# Coulomb Sturmians: weighted orthogonality, completeness and the resolvent

## 1. Premises and statements to be proved

Atomic units are used, with lengths in Bohr radii $a_0$ and energies in hartrees $E_h$. A nonrelativistic electron without spin moves in the field of a fixed point charge $Z>0$. In the partial wave $l=0,1,2,\dots$ its wave function is written $\psi=r^{-1}u(r)Y_{lm}$, with normalised spherical harmonics, and the radial function $u$ is acted on by

$$H_l=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}-\frac Zr .$$

The energy is held at a negative value $E=-k^2/2$, with $k>0$. Separating the Coulomb term gives

$$H_l-E=A-\frac Zr,\qquad A=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}+\frac{k^2}{2}. \tag{1}$$

All coefficients are real, so the radial functions are taken real; a complex function is treated through its real and imaginary parts. The plain, the weighted and the energy scalar product are defined by

$$\langle v,u\rangle=\int_0^\infty vu\,dr,\qquad \langle v,u\rangle_w=\int_0^\infty \frac{vu}{r}\,dr,$$

$$\langle v,u\rangle_E=\int_0^\infty\left[\frac12v'u'+\left(\frac{l(l+1)}{2r^2}+\frac{k^2}{2}\right)vu\right]dr. \tag{2}$$

Their norms are $\|u\|$, $\|u\|_w$ and $\|u\|_E$. The Hilbert spaces of functions with finite $\|u\|$ and finite $\|u\|_w$ are called $L^2$ and $W$. The admissible wave functions form the space $Q$ of absolutely continuous functions with $u(0)=0$ and with $u$ and $u'$ in $L^2$.

For a source $f$ in $L^2$, the equation $(H_l-E)u=f$ is understood in weak form: $u$ belongs to $Q$, and

$$\langle v,u\rangle_E-Z\langle v,u\rangle_w=\langle v,f\rangle\quad\text{for all } v\in Q. \tag{3}$$

This is the differential equation multiplied by $v$ and integrated by parts, with the boundary conditions contained in $Q$. The Sturmian problem is the homogeneous equation in which the charge, now called $\beta$, is the eigenvalue while $k$ stays fixed:

$$AS=\frac{\beta}{r}S. \tag{4}$$

Four statements are to be proved.

**(a)** The charge eigenvalues are $\beta=nk$ with $n=l+1,l+2,\dots$, and the eigenfunctions are

$$S_{nl}(r)=N_{nl}\,(2kr)^{l+1}e^{-kr}L_{n-l-1}^{2l+1}(2kr),\qquad N_{nl}=\sqrt{\frac{(n-l-1)!}{(n+l)!}}. \tag{5}$$

**(b)** They are orthonormal with the weight $1/r$.

**(c)** They are complete in $W$ and in $Q$, with no continuum to be added.

**(d)** If $nk\neq Z$ for every $n\ge l+1$, the resolvent $(H_l-E)^{-1}$ exists on $L^2$ and has, with respect to $dr'$, the kernel

$$G_l(r,r';E)=\sum_{n=l+1}^{\infty}\frac{S_{nl}(r)\,S_{nl}(r')}{nk-Z}. \tag{6}$$

In the proofs $l$ and $k$ are fixed, $S_n$ stands for $S_{nl}$, and sums over $n$ start at $l+1$.

## 2. Three estimates

Let $v$ belong to $Q$. Since $v(0)=0$ and $v'$ is square integrable, Hardy's inequality $\|v/r\|\le2\|v'\|$ applies. The centrifugal term in (2) is therefore finite, and $\|v\|_E$ is equivalent to the Sobolev norm $(\|v\|^2+\|v'\|^2)^{1/2}$. The space $Q$ is complete in the Sobolev norm, so it is a Hilbert space under the energy product.

Dropping the non-negative centrifugal term and comparing the arithmetic with the geometric mean gives

$$\|v\|_E^2\ge\tfrac12\|v'\|^2+\tfrac12k^2\|v\|^2\ge k\,\|v\|\,\|v'\|.$$

The Cauchy–Schwarz inequality, followed in the first case by Hardy's, gives

$$\|v\|_w^2\le\|v\|\,\|v/r\|\le2\|v\|\,\|v'\|,\qquad v(r)^2=2\int_0^r vv'\,dr'\le2\|v\|\,\|v'\|.$$

Combining these results,

$$\|v\|^2\le\frac{2}{k^2}\|v\|_E^2,\qquad \|v\|_w^2\le\frac2k\|v\|_E^2,\qquad v(r)^2\le\frac2k\|v\|_E^2. \tag{7}$$

Thus $Q$ is contained in $W$, and a series that converges in the energy norm also converges in $L^2$, in $W$ and uniformly in $r$.

## 3. The charge eigenvalues

**Reduction to Laguerre's equation.** Put $x=2kr$, so that $d^2/dr^2=4k^2\,d^2/dx^2$. Dividing (4) by $-2k^2$ gives

$$\frac{d^2S}{dx^2}-\left[\frac{l(l+1)}{x^2}+\frac14-\frac{\beta}{kx}\right]S=0.$$

Write $S=\varphi(x)\,y(x)$ with $\varphi=x^{l+1}e^{-x/2}$. The derivatives of this factor are

$$\frac{\varphi'}{\varphi}=\frac{l+1}{x}-\frac12,\qquad \frac{\varphi''}{\varphi}=\frac{l(l+1)}{x^2}-\frac{l+1}{x}+\frac14 .$$

In $S''=\varphi y''+2\varphi'y'+\varphi''y$ the terms $l(l+1)/x^2$ and $1/4$ cancel those in the bracket. After multiplication by $x/\varphi$ there remains

$$xy''+(\alpha+1-x)y'+\nu y=0,\qquad \alpha=2l+1,\quad \nu=\frac\beta k-l-1. \tag{8}$$

**Polynomial solutions.** Insert $y=\sum_jy_jx^j$ and collect the coefficient of $x^j$:

$$y_{j+1}=\frac{j-\nu}{(j+1)(j+\alpha+1)}\,y_j .$$

For $\nu=0,1,2,\dots$ the series stops at degree $\nu$. The choice $y_0=\binom{\nu+\alpha}{\nu}$ fixes the convention for the Laguerre polynomials:

$$L_\nu^\alpha(x)=\sum_{j=0}^{\nu}\binom{\nu+\alpha}{\nu-j}\frac{(-x)^j}{j!}=\frac{x^{-\alpha}e^{x}}{\nu!}\frac{d^\nu}{dx^\nu}\left(x^{\nu+\alpha}e^{-x}\right). \tag{9}$$

The second form, the Rodrigues formula, reproduces the first when the derivative is expanded by the Leibniz rule.

With $n=\nu+l+1$, the definition of $\nu$ in (8) reads $\beta=nk$, and the solution is the function (5). It vanishes like $r^{l+1}$ at the origin and decays exponentially, so it lies in $Q$ and satisfies

$$AS_n=\frac{nk}{r}S_n. \tag{10}$$

This establishes the eigenvalues listed in (a). Section 5 shows that there are no others.

## 4. Weighted orthonormality

**A basic integral.** Let $\phi$ be smooth on $x\ge0$, and let it and its derivatives grow no faster than $e^{\sigma x}$ with some $\sigma<1$. Insert the Rodrigues formula and integrate by parts $\nu$ times:

$$\int_0^\infty x^\alpha e^{-x}L_\nu^\alpha(x)\,\phi(x)\,dx=\frac{(-1)^\nu}{\nu!}\int_0^\infty x^{\nu+\alpha}e^{-x}\phi^{(\nu)}(x)\,dx. \tag{11}$$

The boundary terms vanish, because each contains at least the power $x^{\alpha+1}$ at the origin and a decaying exponential at infinity.

If $\phi$ is a Laguerre polynomial of degree below $\nu$, then $\phi^{(\nu)}=0$ and the integral vanishes. If $\phi=L_\nu^\alpha$, the leading coefficient in (9) gives $\phi^{(\nu)}=(-1)^\nu$, and Euler's integral gives $(\nu+\alpha)!/\nu!$. Since the two degrees can be interchanged,

$$\int_0^\infty x^\alpha e^{-x}L_\nu^\alpha L_{\nu'}^\alpha\,dx=\frac{(\nu+\alpha)!}{\nu!}\,\delta_{\nu\nu'}.$$

**The weighted product.** The substitution $x=2kr$ leaves the measure unchanged, $dr/r=dx/x$. The product $S_nS_{n'}$ carries the factor $x^{2l+2}e^{-x}$, and the weight lowers the power to $x^{2l+1}=x^\alpha$. Moreover $(\nu+\alpha)!/\nu!=(n+l)!/(n-l-1)!=N_{nl}^{-2}$. Hence

$$\boxed{\int_0^\infty S_{nl}(r)\,\frac1r\,S_{n'l}(r)\,dr=\delta_{nn'}} \tag{12}$$

which proves (b).

**The energy product.** Multiply (10) by any $v$ in $Q$ and integrate by parts. The boundary term $vS_n'$ vanishes at the origin because $v(0)=0$. It vanishes at infinity because $v$ is bounded, by (7), while $S_n'$ decays. Therefore

$$\langle v,S_n\rangle_E=nk\,\langle v,S_n\rangle_w. \tag{13}$$

Taking $v=S_{n'}$ shows that the functions $S_n/\sqrt{nk}$ are orthonormal in the energy product.

**The plain norm.** Take $\phi=xL_\nu^\alpha$ in (11). The two highest coefficients in (9) give $\phi^{(\nu)}=(-1)^\nu[(\nu+1)x-\nu(\nu+\alpha)]$, so the integral equals

$$\frac{(\nu+\alpha)!}{\nu!}\,\big[(\nu+1)(\nu+\alpha+1)-\nu(\nu+\alpha)\big]=\frac{2\nu+\alpha+1}{N_{nl}^2}=\frac{2n}{N_{nl}^2}.$$

With $dr=dx/2k$ this yields

$$\|S_n\|^2=\frac nk. \tag{14}$$

## 5. Completeness

**Completeness in $W$.** An orthonormal set in a Hilbert space is complete if no nonzero vector is orthogonal to all its members. Suppose that $g$ lies in $W$ and that $\langle S_n,g\rangle_w=0$ for every $n$. Regard $g$ as a function of $x$ and define $h(x)=x^le^{-x/2}g$. The supposition says that $\int_0^\infty hL_\nu^\alpha\,dx=0$ for every $\nu$. There is one Laguerre polynomial of each degree, so every power of $x$ is a finite combination of them, and

$$\int_0^\infty x^jh(x)\,dx=0,\qquad j=0,1,2,\dots \tag{15}$$

Consider the Laplace transform $\hat h(s)=\int_0^\infty h(x)e^{-sx}dx$. By the Cauchy–Schwarz inequality,

$$\left(\int_0^\infty\left|h\,e^{-sx}\right|dx\right)^2\le\|g\|_w^2\int_0^\infty x^{2l+1}e^{-x}\left|e^{-sx}\right|^2dx,$$

which is finite for $\mathrm{Re}\,s>-1/2$. The convergence is uniform on compact subsets of this half-plane, so $\hat h$ is analytic there and may be differentiated under the integral sign.

By (15), $\hat h$ and all its derivatives vanish at the interior point $s=0$. The identity theorem then makes $\hat h$ zero throughout the half-plane. On the imaginary axis $\hat h$ is the Fourier transform of the integrable function $h$, extended by zero to negative $x$. By the uniqueness theorem for Fourier transforms, $h=0$ almost everywhere, and so $g=0$.

Every $g$ in $W$ therefore has an expansion, convergent in the weighted norm, that obeys Parseval's equation:

$$g=\sum_nS_n\,\langle S_n,g\rangle_w,\qquad \|g\|_w^2=\sum_n\langle S_n,g\rangle_w^2. \tag{16}$$

The closure relation is the abbreviated form of this expansion:

$$\boxed{\sum_{n=l+1}^\infty\frac{S_{nl}(r)\,S_{nl}(r')}{r'}=\delta(r-r')} \tag{17}$$

**Completeness in $Q$.** Let $v$ in $Q$ be orthogonal to every $S_n$ in the energy product. By (13) it is also orthogonal to every $S_n$ in the weighted product. As $v$ belongs to $W$, it vanishes. The functions $S_n/\sqrt{nk}$ are thus an orthonormal basis of $Q$, and

$$v=\sum_nc_nS_n,\qquad c_n=\langle S_n,v\rangle_w,\qquad \|v\|_E^2=\sum_nnk\,c_n^2. \tag{18}$$

Conversely, any coefficients for which the last sum is finite define an element of $Q$.

**Absence of other eigenvalues and of a continuum.** Let $S$ in $Q$ solve (4) for some $\beta$. Testing the equation with $S_n$ and using (13) gives $(nk-\beta)\langle S_n,S\rangle_w=0$. If $\beta$ differs from every $nk$, all coefficients vanish and $S=0$. If $\beta=nk$, then $S$ is a multiple of $S_n$.

In the basis (5) of $W$, the charge operator $rA$ is the diagonal matrix with entries $nk$. These entries have no finite accumulation point, so the operator has no continuous spectrum. This completes (a) and proves (c).

**Expansion of an exponential.** For $\lambda>0$, let $J_n(\lambda)$ be the coefficient of $S_n$ in the expansion of $r^{l+1}e^{-\lambda r}$. Put $s=(\lambda+k)/2k$ and take $\phi=e^{(1-s)x}$ in (11):

$$\int_0^\infty x^\alpha e^{-sx}L_\nu^\alpha\,dx=\frac{(\nu+\alpha)!}{\nu!}\,\frac{(s-1)^\nu}{s^{\nu+\alpha+1}}.$$

Since $s-1=(\lambda-k)/2k$, returning to the variable $r$ gives

$$J_n(\lambda)=\int_0^\infty S_n\,r^le^{-\lambda r}dr=\frac{(2k)^{l+1}}{N_{nl}}\,\frac{(\lambda-k)^{n-l-1}}{(\lambda+k)^{n+l+1}}. \tag{19}$$

Parseval's equation can be verified directly for this function. With $\tau=(\lambda-k)/(\lambda+k)$ one has $|\tau|<1$ and $1-\tau^2=4\lambda k/(\lambda+k)^2$, and the binomial series gives

$$\sum_nJ_n^2=\frac{(2k)^{2l+2}}{(\lambda+k)^{4l+4}}\,\frac{(2l+1)!}{(1-\tau^2)^{2l+2}}=\frac{(2l+1)!}{(2\lambda)^{2l+2}}.$$

The right side equals $\int_0^\infty r^{2l+1}e^{-2\lambda r}dr$, so the discrete terms account for the whole weighted norm.

## 6. The resolvent

Assume that $nk\ne Z$ for every $n\ge l+1$. The ratio $nk/|nk-Z|$ is then finite for each $n$ and tends to 1 as $n$ grows, so that

$$\kappa=\sup_n\frac{nk}{|nk-Z|}<\infty .$$

**Uniqueness.** Suppose that $u=\sum_nc_nS_n$ solves (3). Choose $v=S_n$ and use (13):

$$(nk-Z)\,c_n=f_n,\qquad f_n=\langle S_n,f\rangle. \tag{20}$$

The coefficient $c_n$ of the solution is a weighted product, whereas the coefficient $f_n$ of the source is a plain one. By completeness the $c_n$ determine $u$, so a solution must be

$$u=\sum_n\frac{f_n}{nk-Z}\,S_n. \tag{21}$$

**A lemma.** Let $\Lambda$ be a linear functional on $Q$ with $\Lambda(v)^2\le B\,\|v\|_E^2$ for some constant $B$. Form the finite sum $v=\sum_{n\le n_0}\Lambda(S_n)S_n/nk$. By linearity and (18), both $\Lambda(v)$ and $\|v\|_E^2$ equal the partial sum $\Sigma=\sum_{n\le n_0}\Lambda(S_n)^2/nk$. The bound on $\Lambda$ gives $\Sigma^2\le B\Sigma$, and hence $\Sigma\le B$ for every $n_0$.

Apply the lemma first to $\Lambda(v)=\langle v,f\rangle$ and then to $\Lambda(v)=v(r)$. By (7) the constants are $B=2\|f\|^2/k^2$ and $B=2/k$, so

$$\sum_n\frac{f_n^2}{nk}\le\frac{2}{k^2}\|f\|^2,\qquad \sum_n\frac{S_n(r)^2}{nk}\le\frac2k. \tag{22}$$

**Existence.** The energy norm of the series (21) obeys

$$\|u\|_E^2=\sum_n\frac{nk\,f_n^2}{(nk-Z)^2}\le \kappa^2\sum_n\frac{f_n^2}{nk}\le\frac{2\kappa^2}{k^2}\|f\|^2 .$$

The series therefore converges in $Q$, and by (7) also in $L^2$ and uniformly. By construction its sum satisfies (3) for $v=S_n$, and hence for every finite combination of the $S_n$. Such combinations are dense in $Q$, and by (7) each term of (3) is continuous in $v$ with respect to the energy norm. Equation (3) thus holds for all $v$ in $Q$.

The first estimate in (7) now gives $\|u\|\le2\kappa\|f\|/k^2$. The operator $H_l-E$ consequently has a bounded inverse, defined on all of $L^2$ by (21).

**The kernel.** The Cauchy–Schwarz inequality for sums and the second bound in (22) give

$$\sum_n\frac{|S_n(r)S_n(r')|}{|nk-Z|}\le \kappa\sum_n\frac{|S_n(r)|\,|S_n(r')|}{nk}\le\frac{2\kappa}{k}.$$

The series (6) thus converges absolutely at every pair of points, including $r=r'$. For fixed $r$, regarded as a function of $r'$, it has a squared energy norm of at most $2\kappa^2/k$, so it converges in $L^2$. It may therefore be integrated term by term against $f(r')$, and the result is (21). Hence

$$\boxed{\big[(H_l-E)^{-1}f\big](r)=\int_0^\infty\sum_{n=l+1}^{\infty}\frac{S_{nl}(r)\,S_{nl}(r')}{nk-Z}\,f(r')\,dr'} \tag{23}$$

which proves (d). Since (21) converges in $L^2$, its scalar product with any $g$ in $L^2$ may also be taken term by term:

$$\langle g,(H_l-E)^{-1}f\rangle=\sum_n\frac{\langle g,S_n\rangle\langle S_n,f\rangle}{nk-Z}. \tag{24}$$

These results hold for the Hamiltonian (1), for real $E<0$ and for $nk\ne Z$.

## 7. Poles and bound states

The excluded values are $k=k_n=Z/n$, at which a charge eigenvalue equals the actual charge. By (1) and (10), $S_n$ is then an eigenfunction of $H_l$, and (14) supplies its normalisation in $L^2$:

$$E_n=-\frac{Z^2}{2n^2},\qquad u_{nl}=\frac{\sqrt Z}{n}\,S_{nl}\Big|_{k=Z/n}. \tag{25}$$

At every other negative energy the resolvent is bounded, so these levels make up the whole negative spectrum of $H_l$.

To find the residue of (6), factorise the energy difference:

$$E_n-E=\frac{k^2-k_n^2}{2}=\frac{(nk-Z)(k+k_n)}{2n}.$$

The ratio $(E_n-E)/(nk-Z)$ tends to $Z/n^2$ as $k$ tends to $k_n$. The sum of the remaining terms stays bounded, by the estimate of Section 6 with the index $n$ omitted from $\kappa$. Therefore

$$\lim_{E\to E_n}(E_n-E)\,G_l(r,r';E)=u_{nl}(r)\,u_{nl}(r').$$

Each bound-state pole comes from a single Sturmian term, and its residue is fixed by the normalised bound state.

## 8. Illustration: the two-photon 1s–2s amplitude in hydrogen

**Definition of the amplitude.** Set $Z=1$ and apply an electric field $\mathcal F\cos\omega t$ along $z$. The premises are the dipole coupling $z\mathcal F\cos\omega t$ and second-order perturbation theory, with the amplitude of the initial 1s state held at 1.

The part of the coupling that describes absorption is $\tfrac12z\mathcal Fe^{-i\omega t}$. In first order it drives a component $\chi\,e^{-i(E_1+\omega)t}$ of the wave function, and the Schrödinger equation requires

$$(E_1+\omega-H)\chi=\tfrac12\mathcal Fz\,\psi_{1s},$$

where $H$ is the three-dimensional Coulomb Hamiltonian. A second absorption feeds the coefficient $c_{2s}$ of $\psi_{2s}e^{-iE_2t}$ according to

$$i\,\dot c_{2s}=-\frac{\mathcal F^2}{4}\,M\,e^{i(E_2-E_1-2\omega)t},\qquad M=\langle2s|\,z\,(H-E_1-\omega)^{-1}z\,|1s\rangle. \tag{26}$$

At the resonance $2\omega=E_2-E_1$ this term is constant in time. The other second-order terms oscillate, and they are left out of the definition of the resonant amplitude. From (25),

$$\omega=\frac3{16},\qquad E=E_1+\omega=-\frac5{16},\qquad k^2=\frac58 .$$

Thus $k$ = 0.790569, and each photon has the energy 5.102 eV.

**Angular reduction.** Since $\cos\theta\,Y_{00}=Y_{10}/\sqrt3$, the operator $z$ turns an s state with radial function $u$ into a p state with radial function $ru/\sqrt3$. The resolvent therefore acts in the wave $l=1$, where $n\ge2$. Because $k>1/2$, no denominator $nk-1$ vanishes, and (24) gives

$$M=\frac13\sum_{n=2}^\infty\frac{b_na_n}{nk-1},\qquad a_n=\langle S_{n1},ru_{1s}\rangle,\quad b_n=\langle S_{n1},ru_{2s}\rangle. \tag{27}$$

The bound states follow from (25) and (5). Both are positive near the origin, a convention that fixes the sign of $M$:

$$u_{1s}=2re^{-r},\qquad u_{2s}=\frac{r}{\sqrt2}\left(1-\frac r2\right)e^{-r/2}.$$

**Radial integrals.** For $l=1$, equation (19) becomes

$$J_n(\lambda)=(2k)^2\sqrt{n(n^2-1)}\;\frac{(\lambda-k)^{n-2}}{(\lambda+k)^{n+2}}.$$

Each application of $-d/d\lambda$ supplies one more power of $r$ under its integral. Introduce $q=nk$, $\eta=4\lambda-2q$ and $\Delta=\lambda^2-k^2$. The logarithmic derivative is

$$\frac{J_n'}{J_n}=\frac{n-2}{\lambda-k}-\frac{n+2}{\lambda+k}=-\frac\eta\Delta,$$

and a second differentiation gives

$$J_n''=\frac{\eta^2+2\lambda\eta-4\Delta}{\Delta^2}\,J_n .$$

For the 1s state $\lambda=1$, $\eta=4-2q$ and $\Delta=3/8$, so

$$a_n=-2\left.\frac{dJ_n}{d\lambda}\right|_{\lambda=1}=\frac{32}{3}\,(2-q)\,J_n(1).$$

For the 2s state $\lambda=1/2$, $\eta=2-2q$ and $\Delta=-3/8$, so

$$b_n=-\frac{J_n'(\tfrac12)+\tfrac12J_n''(\tfrac12)}{\sqrt2}=-\frac{4\eta^2+7\eta+6}{8\sqrt2\,\Delta^2}\,J_n(\tfrac12)=-\frac{8\sqrt2}{9}\,P(q)\,J_n(\tfrac12),$$

where

$$P(q)=8q^2-23q+18=8\left(q-\frac{23}{16}\right)^2+\frac{47}{32}>0 .$$

**The series.** Inserting both integrals into (27) gives

$$M=\sum_{n=2}^\infty t_n,\qquad t_n=C\,n(n^2-1)\,\frac{(nk-2)\,P(nk)}{nk-1}\,\rho^{\,n-2}, \tag{28}$$

with the constants

$$C=\frac{2^8\sqrt2}{3^4}\left[\frac{2k}{(1+k)(\frac12+k)}\right]^4,\qquad \rho=\frac{(1-k)(\frac12-k)}{(1+k)(\frac12+k)}.$$

Their values are $C$ = 0.979625 and $\rho$ = −0.026334. The first terms, in atomic units, are as follows.

| $n$ | charge $nk$ | term $t_n$ | partial sum |
|---|---|---|---|
| 2 | 1.5811 | -6.921529 | -6.921529 |
| 3 | 2.3717 | -1.417824 | -8.339352 |
| 4 | 3.1623 | 0.553616 | -7.785736 |
| 5 | 3.9528 | -0.073949 | -7.859685 |
| 6 | 4.7434 | 0.006446 | -7.853239 |
| 7 | 5.5340 | -0.000441 | -7.853680 |
| 8 | 6.3246 | 0.000026 | -7.853654 |

**Truncation error.** For $n\ge4$ one has $nk>2$, so the factor multiplying $\rho^{\,n-2}$ in (28) is positive. Since $\rho<0$, these terms alternate in sign.

In the step from $n$ to $n+1$, the factor $n(n^2-1)$ is multiplied by $(n+2)/(n-1)\le2$, and $1/(nk-1)$ decreases. The factor $nk-2$ is multiplied by $1+k/(nk-2)$. By its completed-square form, $P$ is multiplied by at most $[1+k/(nk-\frac{23}{16})]^2$. Both expressions decrease with $n$, so for $n\ge4$

$$\left|\frac{t_{n+1}}{t_n}\right|\le2|\rho|\left(1+\frac{k}{4k-2}\right)\left(1+\frac{k}{4k-\frac{23}{16}}\right)^2 .$$

The right side equals 0.188, which is less than 1. By the Leibniz criterion for alternating series, the remainder is then bounded by the first omitted term. Stopping after $n=12$ leaves an error of at most $|t_{13}|$ = 5.1 × 10⁻¹², and the amplitude is

**$M$ = −7.853655 $a_0^2/E_h$.**

**Share of the higher p states.** By the spectral theorem, $M$ is also a sum over the bound p states plus an integral over the p continuum. Equation (25) gives $u_{2p}=r^2e^{-r/2}/(2\sqrt6)$, and Euler's integral gives $\langle u_{2p},ru_{1s}\rangle=2^7\sqrt6/3^5$ and $\langle u_{2p},ru_{2s}\rangle=-3\sqrt3$. The 2p state thus contributes

$$M_{2p}=\frac{\langle u_{2p},ru_{2s}\rangle\langle u_{2p},ru_{1s}\rangle}{3\,(E_2-E)},$$

which is −11.919 in atomic units. The difference $M-M_{2p}$ = 4.065 belongs to the higher bound states and the continuum together. The discrete series (28) includes it without an integral over energies.

Do the higher p states matter at other intermediate energies as well? The figure shows $M$ for $Z=1$ against $E=E_1+\omega$, from the series (27) with $k=\sqrt{-2E}$ summed to $n=12$, together with its first term and with $M_{2p}$; the vertical line marks the resonance at $E$ = −0.3125 $E_h$. The magnitude of $M$ grows as $E$ rises towards the pole at $E_2$, and the 2p state alone overestimates it throughout the range shown, by a factor of 1.52 at the resonance.

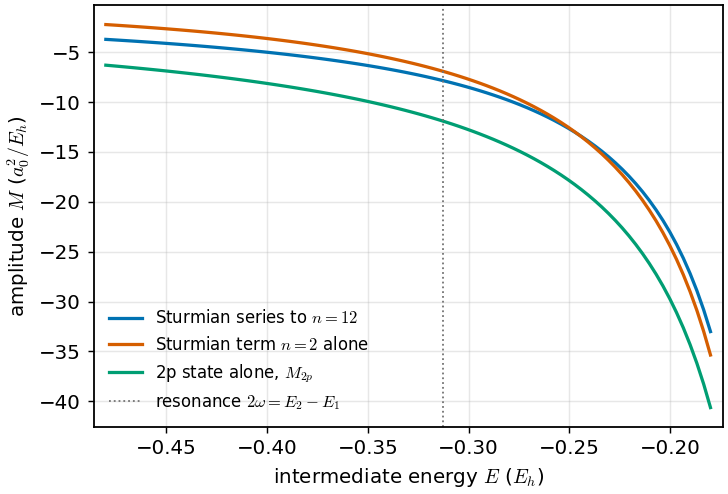

**Coupling strength.** Define the two-photon Rabi frequency $\Omega$ by $|\dot c_{2s}|=\Omega/2$ at resonance, so that (26) gives $\Omega=\mathcal F^2|M|/2$. In SI units a travelling wave has the intensity $I=\varepsilon_0c\,\mathcal F^2/2$. With the elementary charge $e$, and with $M$ denoting the number in atomic units,

$$\Omega=\frac{(e\,a_0)^2\,|M|\,I}{\varepsilon_0c\,\hbar E_h}.$$

At an intensity of 100 W/cm² the resonant 1s–2s coupling is $\Omega$ = 463 s⁻¹.